# When does a charged nanocrystal stop collecting electrons?

## Problem

A platinum nanocrystal in HfO₂ is modelled as an isolated conducting sphere in a linear, isotropic dielectric.

- Radius: $R$ = 2 nm
- Oxide field far from the dot: $E$ = 3 MV/cm, held constant
- Relative permittivity of the oxide: $\kappa$ = 25, an assumed model parameter

The dot starts neutral. Injected electrons drift along field lines, and captured electrons stay on the dot. Space charge in the oxide, diffusion, inertia and the image force on an arriving electron are left out.

Find (a) the outer pole field of the neutral dot, (b) the stored charge at which field-line collection ends, and (c) the whole number of electrons at which injection stops.

**Conventions.** The field $\mathbf E$ points along $+z$, and $\theta$ is measured from $+z$ at the dot's centre. Electrons therefore drift towards $-z$ from a distant injector at large positive $z$. A positive radial field $E_r$ points out of the dot. The stored charge is $-q$ with $q\ge 0$, and $\varepsilon_{ox}=\kappa\varepsilon_0$.

## Solution

### Step 1: the neutral dot

Start with a dot of finite permittivity $\varepsilon_d$. Solutions of Laplace's equation with the required far field are

$$V_{out}=-Er\cos\theta+\frac{p\cos\theta}{r^2},\qquad V_{in}=-E_{in}\,r\cos\theta .$$

**Pause and predict.** Which two conditions at $r=R$ fix $p$ and $E_{in}$?

They are continuity of the potential and of the normal displacement:

$$E_{in}=E-\frac{p}{R^3},\qquad \varepsilon_{ox}\left(E+\frac{2p}{R^3}\right)=\varepsilon_d E_{in}.$$

Eliminating $E_{in}$ gives

$$\frac{p}{R^3}=\frac{\varepsilon_d-\varepsilon_{ox}}{\varepsilon_d+2\varepsilon_{ox}}\,E .$$

The field just outside the pole $\theta=0$ is then

$$E_{pole}=E+\frac{2p}{R^3}=\frac{3\varepsilon_d}{\varepsilon_d+2\varepsilon_{ox}}\,E .$$

A conductor has $E_{in}=0$, hence $p=R^3E$ and $E_{pole}=3E$. The limit $\varepsilon_d\to\infty$ gives the same value.

**(a)** The pole field is 3 × 3 MV/cm = 9 MV/cm.

### Step 2: add the stored charge

**Pause and predict.** Does stored negative charge raise or lower the outward field at the pole facing the injector?

It lowers it. On an isolated conducting sphere the added charge contributes a spherically symmetric field, so superposition gives

$$E_r(R,\theta)=3E\cos\theta-\frac{q}{4\pi\varepsilon_{ox}R^2}.$$

An electron moves against the field, so it reaches the dot where $E_r>0$. A field line that leaves such a point cannot return to the dot, because the potential falls along the line while the dot is an equipotential. The oxide holds no charge on which the line could end, so it runs to the distant injector. Electrons follow it backwards to the dot.

### Step 3: find the end of collection

Define

$$q_s=12\pi\varepsilon_{ox}R^2E .$$

The surface field becomes $E_r=3E(\cos\theta-q/q_s)$, and the collecting cap is $\cos\theta>q/q_s$.

**Pause and predict.** At $q=q_s/2$, has the collected electric flux fallen to one half of its initial value?

Integrate over the cap with $u=\cos\theta$:

$$\Phi=2\pi R^2\int_{q/q_s}^{1}3E\left(u-\frac{q}{q_s}\right)du=3\pi R^2E\left(1-\frac{q}{q_s}\right)^2 .$$

At half the saturation charge the flux is one quarter of its initial value, since both the cap and the field on it have shrunk. The flux vanishes at $q=q_s$, where the cap closes at the pole.

Step 3 is illustrated by the surface field $E_r(R,\theta)$, plotted for three stored charges at $E$ = 3 MV/cm. Electrons are collected where a curve lies above zero: over the whole hemisphere facing the injector when the dot is neutral, but only out to $\theta$ = 60° at $q=q_s/2$. At $q=q_s$ the curve just touches zero at the pole and is negative everywhere else.

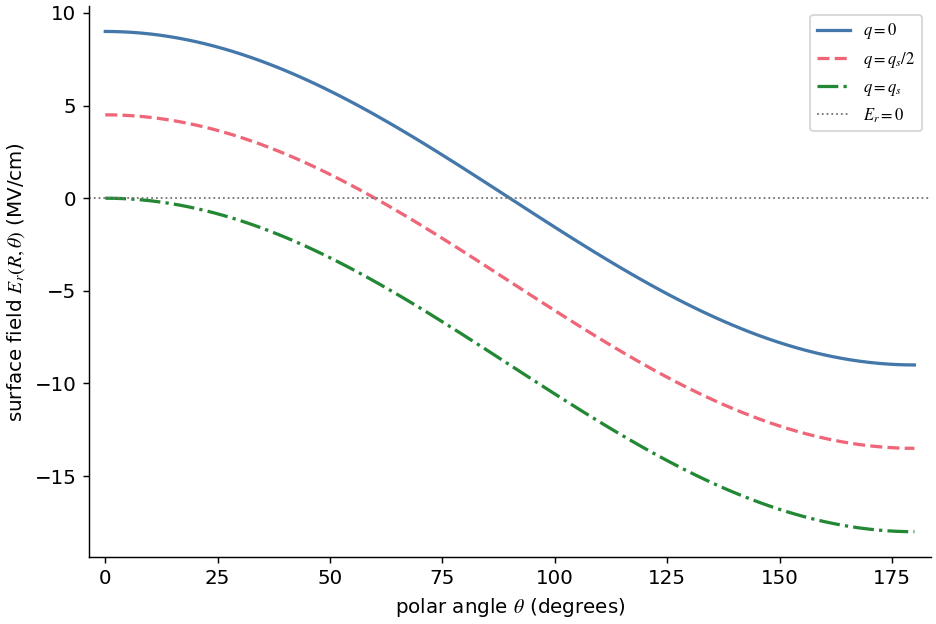

### Step 4: insert the numbers

In SI units:

- $\varepsilon_{ox}$ = 25 × 8.854 × 10⁻¹² F/m = 2.214 × 10⁻¹⁰ F/m
- $R^2$ = 4.00 × 10⁻¹⁸ m²
- $E$ = 3.00 × 10⁸ V/m

The units combine as (F/m)(m²)(V/m) = F V = C.

**(b)** The saturation charge magnitude is $q_s$ = 1.00 × 10⁻¹⁷ C. The stored charge is $-q_s$. Division by the elementary charge, 1.602 × 10⁻¹⁹ C, gives $n_s=q_s/e$ = 62.5 electrons.

### Step 5: respect whole electrons

**Pause and predict.** Should $n_s$ be rounded down, because the dot cannot hold a fraction of an electron?

Test the pole field with $n$ stored electrons:

$$E_r(R,0)=3E\left(1-\frac{n}{n_s}\right).$$

| Stored electrons | Pole field (MV/cm) | Collecting cap |
|---|---|---|
| 62 | 0.072 | open |
| 63 | −0.072 | closed |

With 62 electrons the cap is still open, so a continuing supply delivers one more. The next integer above $n_s$ closes it.

**(c)** Injection stops at 63 electrons. This count belongs to the model with the assumed $\kappa$, since $q_s$ is proportional to $\kappa$.